# Spectrum of the direct-integral electronic Hamiltonian

## Premises and notation

The nuclear configuration $X=(x_1,\dots,x_d)$ ranges over $\mathbb R^d$, and $|B|$ denotes the Lebesgue measure of a set $B$. The electrons are described by a finite number $n$ of states, in a basis independent of $X$. At each $X$ the clamped-nucleus Hamiltonian, called the fibre $h(X)$, is a Hermitian $n\times n$ matrix that depends continuously on $X$. The electronic Hamiltonian is the direct integral of the fibres on $L^2(\mathbb R^d;\mathbb C^n)$:

$$H_{\rm el}=\int^{\oplus}h(X)\,dX,\qquad (H_{\rm el}\psi)(X)=h(X)\psi(X).$$

Its domain $D(H_{\rm el})$ consists of the square-integrable $\psi$ for which $h\psi$ is square-integrable. Functions that agree almost everywhere are identified.

The ordered eigenvalues $E_1(X)\le\dots\le E_n(X)$ are the adiabatic surfaces. They are continuous by Weyl's inequality $|E_j(X)-E_j(Y)|\le\|h(X)-h(Y)\|$. For real $\lambda$ define

$$S=\bigcup_X\operatorname{spec}h(X),\qquad p_\lambda(X)=\det\big(h(X)-\lambda\big),\qquad Z_\lambda=\{X:p_\lambda(X)=0\}.$$

Thus $Z_\lambda$ is the closed set of configurations at which $\lambda$ is an eigenvalue of the fibre.

The nuclear kinetic energy is $T=-(\hbar^2/2M)\Delta$, with one mass $M$ for all coordinates. Its domain $D(T)$ consists of the $\psi$ whose Fourier transform obeys $\int(1+|k|^4)|\hat\psi|^2dk<\infty$. It is called bounded relative to $H_{\rm el}$ if $D(H_{\rm el})\subset D(T)$ and there are constants $a,b$ such that

$$\|T\psi\|\le a\|H_{\rm el}\psi\|+b\|\psi\|\quad\text{for all }\psi\in D(H_{\rm el}).\tag{1}$$

## Statement

**Theorem.**

1. $H_{\rm el}$ is self-adjoint, and its spectrum is the closure $\overline S$.
2. The real number $\lambda$ is an eigenvalue of $H_{\rm el}$ if and only if $|Z_\lambda|>0$.
3. If, for every real $\lambda$, the function $p_\lambda$ is real-analytic on $\mathbb R^d$ and not identically zero, then $H_{\rm el}$ has no eigenvalue: its spectrum is purely continuous.
4. For no finite $M$ is $T$ bounded relative to $H_{\rm el}$.

The hypothesis of part 3 holds in two cases. In the first, the fibre eigenvalues can be labelled as non-constant real-analytic functions $\varepsilon_j(X)$; then $p_\lambda=\prod_j(\varepsilon_j-\lambda)$ is a product of analytic functions none of which vanishes identically. In the second, the entries of $h$ are real-analytic and there is no flat level, meaning no number that is an eigenvalue of $h(X)$ for every $X$. The second case admits conical intersections, where the surfaces themselves are not differentiable.

**Corollary.** Suppose that the hypothesis of part 3 holds and that $E_1(X)\to\infty$ as $|X|\to\infty$. Let $E_*=\min E_1$, and define $H_M=T+H_{\rm el}$ as a sum of quadratic forms. Then $H_M$ has purely discrete spectrum for every finite $M$, and for real $z<E_*$

$$\big\|(H_{\rm el}-z)^{-1}-(H_M-z)^{-1}\big\|=\frac1{E_*-z}.\tag{2}$$

Part 4 and the corollary are the sense in which $T$ is a singular perturbation. However small $1/M$ is, $T$ changes the spectrum from continuous to discrete, and the distance (2) does not decrease as $M\to\infty$.

## Derivation A: resolvents and wave packets

### A1. Points outside the closure

The domain of $H_{\rm el}$ contains all square-integrable functions of compact support, so it is dense. Since each fibre is Hermitian, $H_{\rm el}$ is symmetric.

Let the complex number $z$ lie at a distance $\delta>0$ from $S$. The matrix $G(X)=(h(X)-z)^{-1}$ exists at every $X$, is continuous, and obeys

$$\|G(X)\|=\frac1{\operatorname{dist}\big(z,\operatorname{spec}h(X)\big)}\le\frac1\delta .$$

Multiplication by $G$ is therefore a bounded operator. It maps into $D(H_{\rm el})$, because $hG=1+zG$ is bounded too, and it inverts $H_{\rm el}-z$ from both sides.

Every non-real $z$ qualifies, so $H_{\rm el}-z$ is onto for $z$ in both half-planes. By the range criterion for symmetric operators, $H_{\rm el}$ is self-adjoint. Every real $z$ outside $\overline S$ qualifies as well, so $\operatorname{spec}H_{\rm el}\subset\overline S$.

### A2. Points inside the closure

Let $h(X_0)u=\lambda u$ with a unit vector $u$. Take a real, smooth, normalised function $g$ supported in the unit ball, and form the normalised packet of width $w$

$$\psi_w(X)=w^{-d/2}\,g\!\left(\frac{X-X_0}{w}\right)u .$$

Since $(h(X)-\lambda)u=(h(X)-h(X_0))u$,

$$\|(H_{\rm el}-\lambda)\psi_w\|\le\max_{|X-X_0|\le w}\|h(X)-h(X_0)\|.$$

By continuity the right side tends to zero with $w$. Hence $H_{\rm el}-\lambda$ has no bounded inverse, and $S\subset\operatorname{spec}H_{\rm el}$. A spectrum is closed, so it contains $\overline S$. With A1 this proves part 1.

### A3. Eigenvectors

If $H_{\rm el}\psi=\lambda\psi$, then $(h(X)-\lambda)\psi(X)=0$ almost everywhere. Outside $Z_\lambda$ the matrix is invertible, so $\psi$ vanishes almost everywhere there. A nonzero $\psi$ thus requires $|Z_\lambda|>0$.

Conversely, let $|Z_\lambda|>0$ and consider

$$\Pi(X)=\lim_{\eta\downarrow0}\,(-i\eta)\big(h(X)-\lambda-i\eta\big)^{-1}.$$

On a fibre eigenvector with eigenvalue $E$ the factor is $-i\eta/(E-\lambda-i\eta)$, which tends to 1 if $E=\lambda$ and to 0 otherwise. So $\Pi(X)$ is the orthogonal projector onto the kernel of $h(X)-\lambda$. It is measurable, being a pointwise limit of continuous functions.

On $Z_\lambda$ the basis vectors $e_1,\dots,e_n$ satisfy $\sum_m\|\Pi e_m\|^2=\operatorname{tr}\Pi\ge1$. Choose a bounded set $B\subset Z_\lambda$ of positive measure, with indicator function $\chi_B$. At least one of the functions $\chi_B\Pi e_m$ then has nonzero norm, and it is an eigenvector of $H_{\rm el}$ with eigenvalue $\lambda$. This proves part 2.

### A4. Analytic determinants

Let $p=p_\lambda$ be analytic and not identically zero, and let $p(X)=0$. Some derivative of $p$ is nonzero at $X$; otherwise the Taylor series would vanish, and the identity theorem would give $p\equiv0$. Taking a nonvanishing derivative of lowest order shows that, for some multi-index $\alpha$, the point $X$ belongs to

$$\Sigma_\alpha=\{\partial^\alpha p=0,\ \nabla\partial^\alpha p\ne0\}.$$

By the implicit function theorem each $\Sigma_\alpha$ is a smooth hypersurface (a discrete set if $d=1$) and has measure zero. Countably many of them cover $Z_\lambda$, so $|Z_\lambda|=0$. Part 3 now follows from A3.

### A5. Kinetic energy

Fix one packet $\psi_w$ and set $\phi_k=e^{ikx_1}\psi_w$. The phase factor commutes with every fibre, so neither $\|\phi_k\|=1$ nor $\|H_{\rm el}\phi_k\|$ depends on $k$. Because $g$ is real, $\|\nabla\phi_k\|^2$ has no term linear in $k$, and

$$\|T\phi_k\|\ge\langle\phi_k,T\phi_k\rangle=\frac{\hbar^2k^2}{2M}+\langle\psi_w,T\psi_w\rangle .$$

The left side of (1) grows without bound with $k$ while the right side stays fixed. This proves part 4.

## Derivation B: diagonalisation and spectral measures

### B1. Reduction to scalar multiplication

Divide $\mathbb R^d$ into the finitely many Borel sets on which the pattern of equalities among $E_1,\dots,E_n$ is fixed. On each of them the projector belonging to a fibre eigenvalue $E$ is the Lagrange product

$$\prod_{E'\ne E}\frac{h(X)-E'(X)}{E(X)-E'(X)},$$

taken over the other distinct eigenvalues. It is a Borel function of $X$. Apply the Gram–Schmidt procedure to the columns of each projector in a fixed order, discarding zero remainders. The result is an orthonormal eigenbasis $u_1(X),\dots,u_n(X)$ that is Borel measurable on all of $\mathbb R^d$.

The coefficients $c_j(X)=u_j(X)^\dagger\psi(X)$ satisfy

$$\|\psi\|^2=\sum_j\int|c_j|^2dX,\qquad \|h\psi\|^2=\sum_j\int E_j^2|c_j|^2dX .$$

The map $\psi\mapsto(c_1,\dots,c_n)$ has the inverse $\psi=\sum_jc_ju_j$, so it is unitary. It turns $H_{\rm el}$ into multiplication of each $c_j$ by the real function $E_j$, on the maximal domain. Such an operator is self-adjoint, and its spectral projector $P(I)$ for a Borel set $I$ multiplies $c_j$ by the indicator function of $E_j^{-1}(I)$. The energy distribution of a state is therefore

$$\mu_\psi(I)=\langle\psi,P(I)\psi\rangle=\sum_j\int_{E_j^{-1}(I)}|c_j(X)|^2\,dX.\tag{3}$$

Introduce the configuration volume with energies in $I$,

$$\nu(I)=\sum_j\big|E_j^{-1}(I)\big| .$$

If $\nu(I)=0$, then (3) vanishes for every $\psi$. If $\nu(I)>0$, some $E_j^{-1}(I)$ has a subset of finite positive measure, and taking its indicator function for $c_j$ makes (3) positive. Hence

$$P(I)\ne0\iff\nu(I)>0.\tag{4}$$

### B2. The support

By the spectral theorem, $\lambda$ lies in the spectrum if and only if $P(I)\ne0$ for every open interval $I$ containing $\lambda$. For such an interval $E_j^{-1}(I)$ is open, because $E_j$ is continuous. An open set has positive measure if and only if it is nonempty. By (4), then, $\lambda$ is in the spectrum if and only if every open interval around it meets $S$. This is part 1.

### B3. The atoms

By the spectral theorem, $\lambda$ is an eigenvalue if and only if $P(\{\lambda\})\ne0$. Since $Z_\lambda$ is the union of the $n$ level sets $E_j^{-1}(\{\lambda\})$,

$$|Z_\lambda|\le\nu(\{\lambda\})\le n\,|Z_\lambda| .$$

With (4) this gives part 2.

### B4. Absence of atoms

An analytic function $p\not\equiv0$ on $\mathbb R^d$ has a zero set of measure zero, as induction on $d$ shows. For $d=1$ its zeros are isolated and hence countable.

For $d>1$ write $X=(X',t)$ and choose $t_0$ such that $p(\cdot,t_0)\not\equiv0$. By the induction hypothesis, $p(X',t_0)\ne0$ for almost every $X'$. For each such $X'$ the analytic function $t\mapsto p(X',t)$ is not identically zero and has countably many zeros. Fubini's theorem then gives measure zero for the whole zero set.

Applied to $p_\lambda$, this yields $\nu(\{\lambda\})=0$ for every $\lambda$. No $\mu_\psi$ has an atom, which is part 3.

### B5. The domains

Let $\psi$ equal a constant unit vector on the cube $[-\ell,\ell]^d$ and zero outside. The $E_j$ are bounded on the cube, so $\psi\in D(H_{\rm el})$. Its unitary Fourier transform is that vector times $\prod_m\sqrt{2/\pi}\,\sin(k_m\ell)/k_m$.

Use $|k|^4\ge k_1^4$. By Plancherel's theorem the integrations over $k_2,\dots,k_d$ each give $2\ell$, while

$$\int_{-\Lambda}^{\Lambda}k_1^4\,\frac2\pi\,\frac{\sin^2k_1\ell}{k_1^2}\,dk_1=\frac{2\Lambda^3}{3\pi}+O(\Lambda^2)$$

diverges as $\Lambda\to\infty$. Thus $\psi\notin D(T)$, the inclusion of domains fails, and part 4 follows.

## Proof of the corollary

Write $R_0=(H_{\rm el}-z)^{-1}$ and $R_M=(H_M-z)^{-1}$. The vectors with $\langle\psi,(H_M-z)\psi\rangle\le C$ have bounded norm and bounded gradient norm. Their weight outside a ball of radius $L$ is at most $C/(\min_{|X|\ge L}E_1-z)$, which tends to zero as $L\to\infty$. By Rellich's compactness theorem they form a relatively compact set. So $R_M$ is compact, and the spectrum of $H_M$ is discrete.

By parts 1 and 3, $E_*$ is a spectral point of $H_{\rm el}$ but no eigenvalue, so it lies in the essential spectrum. Consequently $1/(E_*-z)$ lies in the essential spectrum of $R_0$. By Weyl's theorem on compact perturbations it also lies in that of $R_0-R_M$, whose norm is therefore at least $1/(E_*-z)$.

On the other hand, $T\ge0$ gives $H_M-z\ge H_{\rm el}-z\ge E_*-z$. Inversion reverses the order of positive operators, so $0\le R_M\le R_0\le1/(E_*-z)$. The norm of $R_0-R_M$ is then at most $1/(E_*-z)$, which proves (2).

## Example: a linear $E\otimes e$ defect

Consider a model point defect of trigonal symmetry in a semiconductor. A doubly degenerate electronic level couples linearly to a doubly degenerate local vibration with coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$. With force constant $K>0$ and coupling constant $F>0$,

$$h(x,y)=\frac{K\rho^2}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}+F\begin{pmatrix}x&y\\y&-x\end{pmatrix},\qquad E_\pm=\frac{K\rho^2}{2}\pm F\rho .$$

The surfaces meet conically at $\rho=0$. The lower one has its minimum $E_*=-E_{\rm JT}$ on the circle $\rho=\rho_0$, where $\rho_0=F/K$ and $E_{\rm JT}=F\rho_0/2$. The determinant

$$p_\lambda=\left(\frac{K\rho^2}{2}-\lambda\right)^2-F^2\rho^2$$

is a polynomial in $x,y$ with leading term $K^2\rho^4/4$, so it vanishes identically for no $\lambda$. By the theorem, $H_{\rm el}$ has the purely continuous spectrum $[-E_{\rm JT},\infty)$. Since $E_-\to\infty$ at large $\rho$, the corollary applies too.

**Wave packets.** Centre a Gaussian at $(r,0)$ with $r\ge0$, and put $\xi=x-r$:

$$\psi_w=\frac{1}{\sqrt\pi\,w}\,e^{-(\xi^2+y^2)/2w^2}\,u .$$

Take $u=e_1$ for $\lambda=E_+(r)$ and $u=e_2$ for $\lambda=E_-(r)$, and let $u'$ be the other basis vector. Then

$$(h-\lambda)u=\left[(Kr\pm F)\xi+\frac{K(\xi^2+y^2)}{2}\right]u+Fy\,u' .$$

The moments are $\langle\xi^2\rangle=\langle y^2\rangle=w^2/2$ and $\langle(\xi^2+y^2)^2\rangle=2w^4$, and odd moments vanish. Hence

$$\|(H_{\rm el}-\lambda)\psi_w\|^2=\tfrac12\left[(Kr\pm F)^2+F^2\right]w^2+\frac{K^2w^4}{2} .$$

This tends to zero with $w$ at every $r$, the conical point included. With the kinetic energy added, the mean energy is

$$\langle\psi_w,H_M\psi_w\rangle=\lambda+\frac{Kw^2}{2}+\frac{\hbar^2}{2Mw^2},$$

which diverges in the same limit. Its minimum is $\lambda+\hbar\omega$, reached at $w_0^2=\hbar/\sqrt{KM}$, where $\omega=\sqrt{K/M}$. Choose the lower surface and $r=\rho_0$. The variational principle, together with $\langle T\rangle>0$, places the lowest eigenvalue $\mathcal E_0$ of $H_M$ in the range

$$-E_{\rm JT}<\mathcal E_0\le-E_{\rm JT}+\hbar\omega.\tag{5}$$

**Spectral measure.** For $0\le\varphi<2\pi$ a measurable eigenbasis is

$$u_+=\begin{pmatrix}\cos(\varphi/2)\\ \sin(\varphi/2)\end{pmatrix},\qquad u_-=\begin{pmatrix}-\sin(\varphi/2)\\ \cos(\varphi/2)\end{pmatrix}.$$

Put $s=\sqrt{1+\lambda/E_{\rm JT}}$. For $-E_{\rm JT}\le\lambda\le0$, the region $E_-\le\lambda$ is the annulus between the radii $\rho_0(1-s)$ and $\rho_0(1+s)$, and the upper surface contributes no area. For $\lambda\ge0$, the regions $E_\mp\le\lambda$ are discs of radii $\rho_0(s\pm1)$. Adding the areas gives

$$\nu\big((-\infty,\lambda]\big)=\begin{cases}4\pi s\rho_0^2,&-E_{\rm JT}\le\lambda\le0,\\ 2\pi\rho_0^2\,(1+s^2),&\lambda\ge0.\end{cases}$$

This function is continuous. Its derivative, $4\pi/(Ks)$ below zero and $4\pi/K$ above, is locally integrable. So $\nu$ vanishes on every energy set of Lebesgue measure zero, and by (4) so does every $\mu_\psi$. The spectrum of this model is purely absolutely continuous.

**Numbers.** Take the assumed model parameters $K=$ 5 eV/Å², $F=$ 1 eV/Å and $M=$ 28 amu. Then $\rho_0=$ 0.200 Å, and the continuum of $H_{\rm el}$ begins at −100 meV. The optimal packet has $w_0=$ 0.0739 Å, and $\hbar\omega=$ 27.3 meV.

By (5), the model's lowest level lies above the continuum edge and at or below −72.7 meV. With the mass multiplied by 100, this upper bound becomes −97.3 meV. At $z=$ −0.2 eV the resolvent distance (2) is 10 eV⁻¹ for both masses. As $M\to\infty$ the lowest level converges to the continuum edge, although the resolvents do not converge in norm.

How close to the continuum edge can a narrowing packet come? The figure shows the mean energy above $-E_{\rm JT}$ of the Gaussian on the lower surface at $r=\rho_0$ against its width, for $K=$ 5 eV/Å²: under $H_{\rm el}$ alone it falls to zero as $Kw^2/2$, whereas with $M=$ 28 amu it passes through the minimum $\hbar\omega=$ 27.3 meV and then rises as $1/w^2$. Multiplying the mass by 100 moves the minimum to a smaller width and lowers it to 2.73 meV, but for every finite mass the kinetic energy dominates in sufficiently narrow packets.

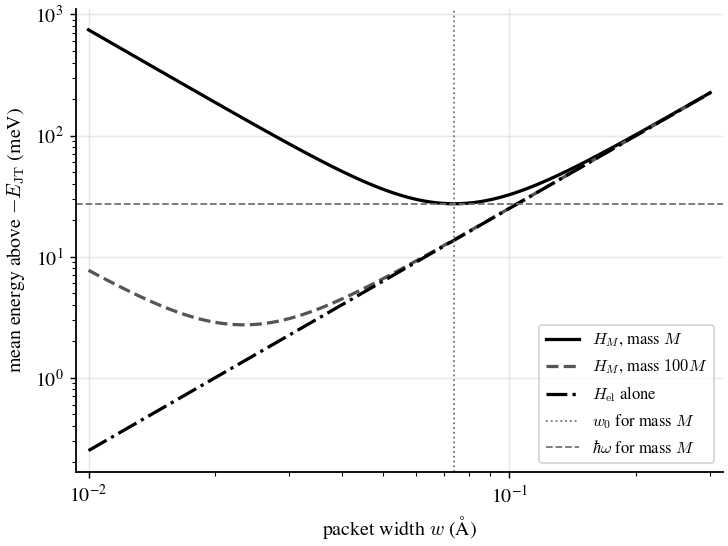

## What each route assumes

**Route A** uses the continuity of the matrix $h(X)$, which lets a packet with a fixed electronic vector become an approximate eigenvector. Its tools are the range criterion for self-adjointness, the identity theorem and the implicit function theorem. It needs neither a labelling of the surfaces nor an eigenbasis defined over configuration space. It supplies explicit approximate eigenvectors and disproves the inequality (1).

**Route B** uses the spectral theorem, the theorems of Fubini and Plancherel, and the finiteness of $n$ to order the surfaces and build an eigenbasis. That basis has to be measurable but need not be continuous, so the sign change of $u_\pm$ around the conical intersection does not affect the argument. Continuity enters through the eigenvalues alone, in B2 and B5. The route therefore also covers a Borel-measurable $h$ with continuous eigenvalues. It supplies the full energy distribution (3) and disproves the inclusion of domains.

**Both routes** use that nonempty open sets have positive measure and, for part 3, that $\mathbb R^d$ is connected. Three examples with $d=1$ show that the premises on $h$ cannot simply be dropped.

- Without continuity, part 1 fails. The scalar fibre with $h(0)=1$ and $h(x)=0$ elsewhere has $S=\{0,1\}$, but it gives $H_{\rm el}=0$.
- Smoothness cannot replace analyticity in part 3. The scalar fibre equal to $e^{-1/x^2}$ for $x>0$ and to zero for $x\le0$ is smooth and non-constant. Yet $Z_0$ is a half-line, so zero is an eigenvalue.
- A flat level must be excluded even when the ordered surfaces are non-constant. The analytic fibre $\operatorname{diag}(0,x)$ has the surfaces $\min(0,x)$ and $\max(0,x)$, but $p_0\equiv0$, so zero is an eigenvalue of $H_{\rm el}$.